# Appendix A. The Jensen penalty of a nonuniform filter

A filter whose parallel regions have penetrations $e^{-K}$ passes at least the fraction $e^{-\bar K}$ of the incoming particles, where $\bar K$ is the mean of $K$ weighted by flow. This appendix proves that bound, relates the excess over it to the variance of $K$, and applies both results to a fibre mat of uneven thickness. All logarithms are natural.

## A.1 Premises and notation

The filter is a flat mat of face area $A$. A position on its face is denoted by $\mathbf r$, and the depth below the upstream face by $z$. Sections A.2 to A.5 rest on four premises.

**P1 (parallel regions).** A fluid of constant density crosses the mat in steady flow, normal to the face. Its superficial velocity, the volume flow per unit face area, is $u(\mathbf r)>0$. Neither fluid nor particles pass sideways from one region to another inside the mat.

**P2 (common inlet).** Particles of one size and kind enter every region at the same number concentration $c_0$.

**P3 (first-order capture).** The particle flux at local concentration $c$ is $uc$, and a layer of thickness $dz$ captures the fraction $\lambda\,dz$ of it. The coefficient $\lambda(\mathbf r,z)\ge0$ is independent of concentration and time. Captured particles are not released.

**P4 (overall penetration).** The penetration $P$ of the filter is the total number of particles leaving it per unit time divided by the total number entering it per unit time.

By P1 the velocity does not change with depth, so the balance in P3 reduces to $dc/dz=-\lambda c$. Integration through the local thickness $h(\mathbf r)$ gives the local penetration

$$\frac{c_{\rm out}(\mathbf r)}{c_0}=e^{-K(\mathbf r)},\qquad K(\mathbf r)=\int_0^{h(\mathbf r)}\lambda\,dz\ge0 . \tag{A1}$$

We call $K$ the attenuation exponent. A filter made of a finite number of uniform regions is the case of piecewise constant $u$ and $K$, in which the integrals over the face become sums.

Two averages of a quantity $f(\mathbf r)$ are needed, the area mean and the flow-weighted mean:

$$\langle f\rangle_A=\frac1A\int f\,dA,\qquad \langle f\rangle=\frac{\int uf\,dA}{\int u\,dA}=\frac{\langle uf\rangle_A}{U}. \tag{A2}$$

Here $U=\langle u\rangle_A$ is the mean face velocity. Both averages are linear, have positive weights and give $1$ for $f=1$. Brackets without a subscript denote flow weighting, and in particular

$$\bar K=\langle K\rangle,\qquad \delta=K-\bar K,\qquad s^2=\langle\delta^2\rangle . \tag{A3}$$

It follows that $\langle\delta\rangle=0$. We take $\langle K^3\rangle$ to be finite.

## A.2 The penetration as a flow-weighted mean

A face element $dA$ admits $uc_0\,dA$ particles per unit time. By Eq. (A1) it lets $uc_0e^{-K}dA$ of them through. Premise P4 therefore gives

$$P=\frac{\int uc_0\,e^{-K}\,dA}{\int uc_0\,dA}=\langle e^{-K}\rangle . \tag{A4}$$

The concentration cancels because P2 makes it the same at every point, and the velocity remains as the weight. Equation (A4) requires no relation between $u$ and $K$. It holds equally when $K$ depends on the local velocity, provided that $K$ is evaluated at the velocity that each region actually has.

## A.3 The inequality

Consider the function $e^{-\delta}-1+\delta$. It vanishes at $\delta=0$, and its derivative $1-e^{-\delta}$ has the sign of $\delta$. It therefore decreases up to $\delta=0$ and increases beyond, so that

$$e^{-\delta}-1+\delta\ge0, \tag{A5}$$

with equality at $\delta=0$ and nowhere else. Write $e^{-K}=e^{-\bar K}e^{-\delta}$ in Eq. (A4) and use $\langle1-\delta\rangle=1$. The result is

$$\boxed{P=e^{-\bar K}\left[1+\langle e^{-\delta}-1+\delta\rangle\right]\ge e^{-\bar K}.} \tag{A6}$$

This is Jensen's inequality for the convex function $e^{-K}$. The mean of a nonnegative quantity under positive weights vanishes if and only if that quantity is zero apart from a set of zero area. Equality in Eq. (A6) thus requires the same $K$ over the whole face. Among filters with a given $\bar K$, the one with uniform $K$ has the lowest penetration.

We define the **Jensen penalty** $J$ as the logarithm of the factor by which $P$ exceeds the bound:

$$J=\ln\langle e^{-\delta}\rangle\ge0,\qquad P=e^{-\bar K+J}. \tag{A7}$$

The penalty depends on the deviations $\delta$ and their weights. Adding the same constant to every $K$ at fixed flow distribution leaves it unchanged.

The flow weighting of $\bar K$ is part of the theorem. Setting $f=K$ in Eq. (A2) and separating the area means gives

$$\bar K=\langle K\rangle_A+\frac{\left\langle(u-U)\,(K-\langle K\rangle_A)\right\rangle_A}{U}. \tag{A8}$$

If the covariance in the last term is zero or negative, then $\bar K\le\langle K\rangle_A$, and Eq. (A6) implies the weaker bound $P\ge e^{-\langle K\rangle_A}$. If it is positive, this weaker bound can fail. Take two regions of equal area with exponents $\langle K\rangle_A-D$ and $\langle K\rangle_A+D$, where $D>0$, carrying the flow fractions $w$ and $1-w$. Then

$$P\,e^{\langle K\rangle_A}=we^{D}+(1-w)e^{-D}.$$

The right side increases with $w$ and equals $1$ at $w=1/(1+e^{D})$. For any smaller $w$ the penetration lies below $e^{-\langle K\rangle_A}$.

## A.4 The size of the penalty

### An integral for the penalty

Introduce a parameter $t$ between $0$ and $1$, and define

$$\psi(t)=\ln\langle e^{-t\delta}\rangle,\qquad \langle f\rangle_t=\frac{\langle f\,e^{-t\delta}\rangle}{\langle e^{-t\delta}\rangle}. \tag{A9}$$

Then $\psi(0)=0$ and $\psi(1)=J$. At $t=0$ the new average weights each region by the number of particles entering it. At $t=1$ the weight is proportional to $ue^{-K}$, which counts the particles leaving it.

Since $K\ge0$, the factor $e^{-t\delta}$ does not exceed $e^{\bar K}$. Together with the finite third moment, this allows three differentiations under the average. For any $f$ independent of $t$, the quotient rule gives

$$\frac{d}{dt}\langle f\rangle_t=-\langle f\delta\rangle_t+\langle f\rangle_t\langle\delta\rangle_t . \tag{A10}$$

Differentiating $\psi$ once, and then applying Eq. (A10) to $f=\delta$ and $f=\delta^2$, we obtain

$$\begin{aligned}\psi'(t)&=-\langle\delta\rangle_t,\\ \psi''(t)&=\langle\delta^2\rangle_t-\langle\delta\rangle_t^2\equiv V(t),\\ \psi'''(t)&=-\langle\delta^3\rangle_t+3\langle\delta^2\rangle_t\langle\delta\rangle_t-2\langle\delta\rangle_t^3\equiv-M(t).\end{aligned} \tag{A11}$$

Expansion of the powers shows that $V(t)=\langle(K-\langle K\rangle_t)^2\rangle_t$ and $M(t)=\langle(K-\langle K\rangle_t)^3\rangle_t$. They are the variance and the third central moment of $K$ under the weights of Eq. (A9). At $t=0$ we have $\psi'(0)=0$ and $V(0)=s^2$.

Now write $J=\int_0^1\psi'\,dt$ and integrate by parts, with $-(1-t)$ as the antiderivative of $1$. The boundary term vanishes at $t=1$ through this factor and at $t=0$ through $\psi'(0)$, leaving

$$J=\int_0^1(1-t)\,V(t)\,dt . \tag{A12}$$

A second integration by parts, with $-(1-t)^2/2$ as the antiderivative of $1-t$ and with $V'=-M$, gives

$$J=\frac{s^2}{2}-\frac12\int_0^1(1-t)^2M(t)\,dt . \tag{A13}$$

No term has been dropped in either equation. The penalty is half the flow-weighted variance, less a weighted integral of the third central moment.

### Variations of small range

Suppose that $s>0$ and that all values of $K$ lie in an interval of length $R$. The mean $\langle K\rangle_t$ lies in the same interval, so $|K-\langle K\rangle_t|\le R$. Bounding one of the three factors in $M$ by $R$ gives $|M|\le RV$, that is, $|d\ln V/dt|\le R$. Integration from $0$ to $t$ yields

$$s^2e^{-Rt}\le V(t)\le s^2e^{Rt}.$$

Inserting these limits in Eq. (A12) and using $\int_0^1(1-t)e^{Rt}dt=(e^R-1-R)/R^2$, we find

$$s^2\,\frac{e^{-R}-1+R}{R^2}\le J\le s^2\,\frac{e^{R}-1-R}{R^2}. \tag{A14}$$

The two fractions have the expansions $\tfrac12\mp R/6+O(R^2)$. Hence

$$J=\frac{s^2}{2}\,(1+\theta),\qquad |\theta|\le\frac R3+O(R^2). \tag{A15}$$

For $R\ll1$, the formula $P\approx\exp(-\bar K+s^2/2)$ therefore holds whatever the shape of the distribution.

A small variance without a condition on range or shape does not suffice. Let a flow fraction $w=K_*^{-3}$ pass through holes with $K=0$, and let the remainder meet the exponent $K_*>1$. Then $\bar K=(1-w)K_*$ and $s^2=w(1-w)K_*^2<1/K_*$. The holes alone give $P\ge w$, so Eq. (A7) gives $J\ge(1-w)K_*-3\ln K_*$. As $K_*$ grows, the variance tends to zero while the penalty increases without limit.

## A.5 Gaussian variations

Let $\phi(y)=e^{-y^2/2}/\sqrt{2\pi}$ be the standard normal density and $\Phi$ its cumulative distribution. Suppose that the fraction of the flow meeting an exponent between $K$ and $K+dK$ is $\phi\big((K-\bar K)/s\big)\,dK/s$. We first let $K$ run over the whole real line and then restore the restriction $K\ge0$.

The exponent in the integrand of Eq. (A4) is rearranged by completing the square:

$$-K-\frac{(K-\bar K)^2}{2s^2}=-\bar K+\frac{s^2}{2}-\frac{(K-\bar K+s^2)^2}{2s^2}. \tag{A16}$$

The last term belongs to a Gaussian of variance $s^2$ centred on $\bar K-s^2$, whose normalised integral is $1$. The first two terms are constants and come out of the integral, so

$$\boxed{P=\exp\left(-\bar K+\frac{s^2}{2}\right),\qquad J=\frac{s^2}{2}.} \tag{A17}$$

The same rearrangement with $tK$ in place of $K$ in the first term shows that the weights of Eq. (A9) form a Gaussian of mean $\bar K-ts^2$ and variance $s^2$. Thus $V(t)=s^2$ and $M(t)=0$, in agreement with Eqs. (A12) and (A13). The entering particles meet a mean exponent $\bar K$, whereas those that penetrate have crossed regions with the lower mean exponent $\bar K-s^2$.

A Gaussian on the whole line gives some weight to negative $K$, which Eq. (A1) excludes. To find the effect of this weight, take a Gaussian of centre $\mu>0$ and width $\tau$, cut it off at $K=0$, and put $a=\mu/\tau$. The remaining part is normalised by dividing by $\Phi(a)$. After the square is completed, the shifted Gaussian has centre $\mu-\tau^2$, and its weight above zero is $\Phi(a-\tau)$. Therefore

$$P=e^{-\mu+\tau^2/2}\,\frac{\Phi(a-\tau)}{\Phi(a)} . \tag{A18}$$

The cut also changes the mean and the variance. Since $\phi'=-y\phi$, integration from $-a$ to infinity gives $\int y\phi\,dy=\phi(a)$ and $\int y^2\phi\,dy=\Phi(a)-a\phi(a)$. With $K=\mu+\tau y$ and $\rho=\phi(a)/\Phi(a)$, these integrals yield

$$\bar K=\mu+\tau\rho,\qquad s^2=\tau^2\left[1-\rho(a+\rho)\right].$$

Combining them with Eqs. (A7) and (A18), we obtain the error of Eq. (A17) for the truncated distribution:

$$J-\frac{s^2}{2}=\tau\rho+\frac{\tau^2}{2}\rho(a+\rho)+\ln\frac{\Phi(a-\tau)}{\Phi(a)} . \tag{A19}$$

Let $a-\tau$ become large. Then $a$ is large, $\tau<a$ and $\rho\le2\phi(a)$, so the first two terms are bounded by powers of $a$ multiplied by $e^{-a^2/2}$ and tend to zero. The logarithm lies between $\ln\Phi(a-\tau)$ and zero, and it also tends to zero. In the same limit $\mu$ approaches $\bar K$ and $\tau$ approaches $s$. The condition for Eq. (A17) is therefore

$$\bar K-s^2\gg s . \tag{A20}$$

It states that the distribution sampled by the penetrating particles lies many standard deviations above zero. For a Gaussian shape it replaces the condition of small range.

## A.6 A mat with uneven fibre deposition

### Model

Uneven deposition changes both the exponent and the flow weight of a region. Three further premises define a model that connects them.

**P5 (structure).** The fibre diameter $d$, the solid volume fraction $\alpha$ and the permeability $\kappa$ are the same throughout the mat. The local fibre mass per unit area, divided by its area mean, is $x(\mathbf r)>0$. The thickness is therefore $h=h_0x$, where $h_0$ is the mean thickness, and $\langle x\rangle_A=1$. The area means of the powers of $x$ used below are finite.

**P6 (flow).** Every region has the same pressure drop $\Delta p$ and obeys Darcy's law, $u=\kappa\,\Delta p/(\eta h)$, with fluid viscosity $\eta$.

**P7 (capture).** A unit length of fibre captures $E\,d\,u\,c$ particles per unit time. This defines the single-fibre efficiency $E$ with respect to the superficial velocity. Its velocity dependence is assumed to be $E=E_0(u/U)^{-n}$, with a constant $0\le n\le1$.

The reference filter is a uniform mat, $x=1$, with the same area, fibre mass and total flow. Its pressure drop is $\Delta p_0$, its exponent is $K_0$, and its penetration is $P_0=e^{-K_0}$.

### Local exponent and local flow

A fibre has the cross-section $\pi d^2/4$, so a unit volume of mat contains the fibre length $4\alpha/(\pi d^2)$. Multiplying by the capture rate in P7 and equating the product to $\lambda uc$ gives $\lambda=4\alpha E/(\pi d)$. Equation (A1) becomes

$$K=K_0\,x\left(\frac uU\right)^{-n},\qquad K_0=\frac{4\alpha E_0h_0}{\pi d}. \tag{A21}$$

By P6 the velocity is proportional to $1/x$. Taking the area mean of Darcy's law gives $U=\kappa\,\Delta p\,H/(\eta h_0)$, where $H=\langle1/x\rangle_A$. The reference mat has the same $U$ and has $H=1$. Hence

$$\frac uU=\frac{1}{Hx},\qquad \frac{\Delta p}{\Delta p_0}=\frac1H . \tag{A22}$$

Substitution in Eq. (A21) gives

$$K=K_0H^nx^{1+n}. \tag{A23}$$

A thin region thus carries more flow per unit area than a thick one and has a smaller exponent. The flow-weighted mean follows from Eq. (A2) with the weight $1/(Hx)$, and the area mean follows directly:

$$\bar K=K_0H^{n-1}\langle x^n\rangle_A,\qquad \langle K\rangle_A=K_0H^n\langle x^{1+n}\rangle_A . \tag{A24}$$

### Comparison with the uniform mat

For $x>0$, the power $x^p$ is convex when $p\le0$ or $p\ge1$, and concave when $0\le p\le1$. It lies on or above its tangent $1+p(x-1)$ in the first case and on or below it in the second. The area mean of the tangent is $1$. Applying this to $p=-1$, $p=n$ and $p=1+n$ gives

$$H\ge1,\qquad\langle x^n\rangle_A\le1,\qquad\langle x^{1+n}\rangle_A\ge1 .$$

Because $n-1\le0$ and $n\ge0$, Eq. (A24) now implies $\bar K\le K_0\le\langle K\rangle_A$. Together with Eq. (A6), this orders the four penetrations:

$$P\ge e^{-\bar K}\ge P_0\ge e^{-\langle K\rangle_A}. \tag{A25}$$

Within the model, no redistribution of a fixed fibre mass lowers the penetration at fixed total flow. By Eq. (A22), no such redistribution raises the pressure drop. The excess over the uniform mat separates into two nonnegative terms:

$$\ln\frac{P}{P_0}=B+J,\qquad B=K_0-\bar K . \tag{A26}$$

The shift $B$ is the loss of mean exponent. The Jensen penalty $J$ comes from the spread about the new mean. For $n=1$, Eq. (A24) gives $\bar K=K_0$, and the whole excess is $J$.

### Weak unevenness

Put $x=1+\varepsilon q$, where $q(\mathbf r)$ is bounded, $\langle q\rangle_A=0$ and $\langle q^2\rangle_A=1$. Then $\varepsilon$ is the coefficient of variation of the deposited mass. At fixed $K_0$ and small $\varepsilon$, the binomial expansion gives

$$\langle x^p\rangle_A=1+\tfrac12p(p-1)\varepsilon^2+O(\varepsilon^3).$$

In particular $H=1+\varepsilon^2+O(\varepsilon^3)$. The coefficient of $\varepsilon^2$ in $\bar K/K_0$ is then $(n-1)+n(n-1)/2$, so that

$$B=\tfrac12(1-n)(2+n)K_0\,\varepsilon^2+O(\varepsilon^3).$$

Equation (A23) gives $\delta=(1+n)K_0\varepsilon q+O(\varepsilon^2)$. The flow weights differ from the area weights by terms of order $\varepsilon$, so $s^2=(1+n)^2K_0^2\varepsilon^2+O(\varepsilon^3)$. The range $R$ is of order $\varepsilon$, and Eq. (A15) gives $J=s^2/2+O(\varepsilon^3)$. Adding the two terms, we find

$$\ln\frac{P}{P_0}=\frac{\varepsilon^2}{2}\left[(1-n)(2+n)K_0+(1+n)^2K_0^2\right]+O(\varepsilon^3). \tag{A27}$$

Both terms are of second order in the unevenness, but the shift is linear in $K_0$ and the penalty is quadratic. On $0\le n\le1$ we have $(1-n)(2+n)\le2$ and $(1+n)^2\ge1$. At this order the Jensen penalty is therefore the larger term whenever $K_0>2$.

### Lognormal deposition

For a distribution of finite width that keeps $x$ positive, assume $x=\exp(\sigma y-\sigma^2/2)$, where $y$ has the density $\phi(y)$ under area weighting. Completing the square as in Eq. (A16) gives $\int\phi(y)e^{\gamma y}dy=e^{\gamma^2/2}$ for any real $\gamma$. It follows that

$$\langle x^p\rangle_A=\exp\left[\tfrac12p(p-1)\sigma^2\right].$$

Thus $\langle x\rangle_A=1$, as P5 requires, and the coefficient of variation is $(e^{\sigma^2}-1)^{1/2}$. Equation (A24) yields

$$H=e^{\sigma^2},\qquad \bar K=K_0e^{-(1-n)(2+n)\sigma^2/2},\qquad \langle K\rangle_A=K_0e^{n(3+n)\sigma^2/2}. \tag{A28}$$

The flow-weighted density of $y$ is

$$\frac{\phi(y)}{Hx}=\phi(y)\,e^{-\sigma y-\sigma^2/2}=\phi(y+\sigma).$$

The variable $v=y+\sigma$ is therefore standard normal under flow weighting. By Eq. (A23), $\ln K$ is linear in $v$ with slope $b=(1+n)\sigma$. The requirement $\langle K\rangle=\bar K$ fixes the constant, giving $K=\bar K\exp(bv-b^2/2)$. With $\omega=e^{b^2}$, the second and third moments are $\langle K^2\rangle=\bar K^2\omega$ and $\langle K^3\rangle=\bar K^3\omega^3$. The central moments are then

$$s^2=\bar K^2(\omega-1),\qquad M(0)=\bar K^3(\omega^3-3\omega+2)=\bar K^3(\omega-1)^2(\omega+2). \tag{A29}$$

The third central moment is positive for $\sigma>0$, so this distribution of $K$ is not Gaussian. Its penalty follows from the definition (A7) as a single integral:

$$J=\ln\int_{-\infty}^{\infty}\phi(v)\,\exp\left[-\bar K\left(e^{bv-b^2/2}-1\right)\right]dv . \tag{A30}$$

## A.7 Range of validity

The inequality (A6) and the identities (A12) and (A13) rest on P1 to P4, with a finite third moment of $K$ and with flow-weighted averages. The formula $P\approx\exp(-\bar K+s^2/2)$ has been established under either of two further conditions: a small range of $K$, with the error bounded by Eq. (A14), or a Gaussian flow-weighted distribution satisfying Eq. (A20), with the error given by Eq. (A19). The comparison with a uniform mat in Eqs. (A25) and (A26) also uses P5 to P7 and equal total flow. Equation (A27) adds weak, bounded unevenness, and Eqs. (A28) to (A30) add lognormal deposition.

## A.8 Numerical illustration: an unevenly deposited PTFE nanofibre mat

Consider a model of a PTFE nanofibre mat filtering a gas under premises P1 to P7. Its assumed parameters are a fibre diameter of 100 nm, a solid volume fraction of 0.1 and a mean thickness of 20 µm. For the chosen particle size and mean face velocity, we assume a single-fibre efficiency $E_0$ = 0.4 and a velocity exponent $n=2/3$. The deposition is assumed lognormal with $\sigma$ = 0.1, which corresponds to a coefficient of variation of 10.0 %. All the results below are those of this model.

For the uniform mat, Eq. (A21) gives $K_0$ = 10.19 and hence $P_0$ = 3.77 × 10⁻⁵. For the uneven mat, Eq. (A28) gives an area mean $\langle K\rangle_A$ = 10.31 and a flow-weighted mean $\bar K$ = 10.14. The shift is $B$ = 0.0452, and the Jensen bound is $e^{-\bar K}$ = 3.94 × 10⁻⁵.

The standard deviation of the exponent, from Eq. (A29), is $s$ = 1.70. Numerical integration of Eq. (A30) gives $J$ = 1.14, so the penetration is $P$ = 1.24 × 10⁻⁴. This is 3.28 times the penetration of the uniform mat, while the pressure drop is lower by 1.0 %.

The Gaussian formula (A17), used with the same mean and variance, gives $s^2/2$ = 1.45 and the estimate $P_G=\exp(-\bar K+s^2/2)$ = 1.68 × 10⁻⁴. This estimate lies above $P$. By Eq. (A13), the difference between $s^2/2$ and $J$ is due to the third central moment, whose initial value is $M(0)$ = 2.51.

The weights also show where the particles pass. The regions with $y<-1$ have less than 90.0 % of the mean thickness and occupy the area fraction $\Phi(-1)$, or 15.9 %. They carry the flow fraction $\Phi(\sigma-1)$, or 18.4 %. Restricting the integral in Eq. (A30) to $v<\sigma-1$ and dividing by the full integral shows that they pass 68.8 % of the penetrating particles.

The table gives the results for the same mat at four assumed values of $\sigma$, with fibre mass and total flow held fixed.

| $\sigma$ | $B$ | $s$ | $J$ | $s^2/2$ | $P$ | $P/P_0$ | $P_G/P$ |
|---|---|---|---|---|---|---|---|
| 0.02 | 0.00181 | 0.340 | 0.0570 | 0.0577 | 4.00 × 10⁻⁵ | 1.06 | 1.001 |
| 0.05 | 0.0113 | 0.849 | 0.337 | 0.361 | 5.34 × 10⁻⁵ | 1.42 | 1.024 |
| 0.1 | 0.0452 | 1.70 | 1.14 | 1.45 | 1.24 × 10⁻⁴ | 3.28 | 1.357 |
| 0.2 | 0.179 | 3.43 | 2.96 | 5.88 | 8.72 × 10⁻⁴ | 23.1 | 18.58 |

In every row the Jensen penalty is more than ten times the shift $B$, and $J$ lies between zero and $s^2/2$. In the first two rows the Gaussian estimate exceeds the penetration by 0.064 % and 2.4 %. In the last row $\bar K-s^2$ is negative, so a Gaussian with these moments violates condition (A20). There the Gaussian estimate is too high by a factor of 18.6, and the penetration given by Eq. (A30) is 19.3 times the Jensen bound.

The gap between $P$ and the Jensen bound, which on a logarithmic scale measures $J$, widens steadily when the penetrations are plotted against $\sigma$ at fixed fibre mass and total flow, with $K_0$ = 10.19 and $n=2/3$. The bound itself rises only slightly above $P_0$, while $e^{-\langle K\rangle_A}$ falls below it, in the order given by Eq. (A25). The Gaussian estimate $P_G$ follows $P$ closely up to about $\sigma$ = 0.05 and then lies increasingly far above it.

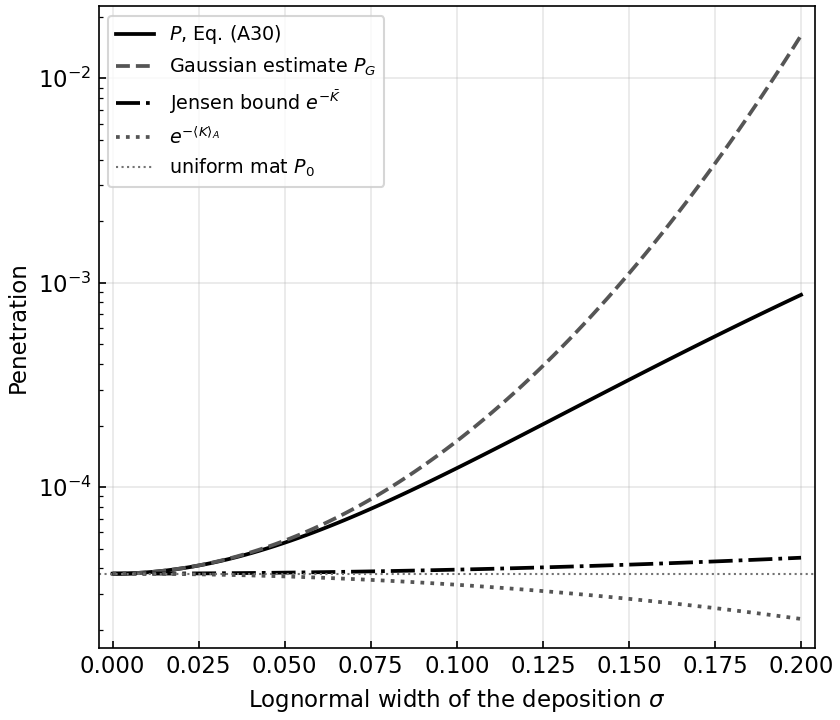

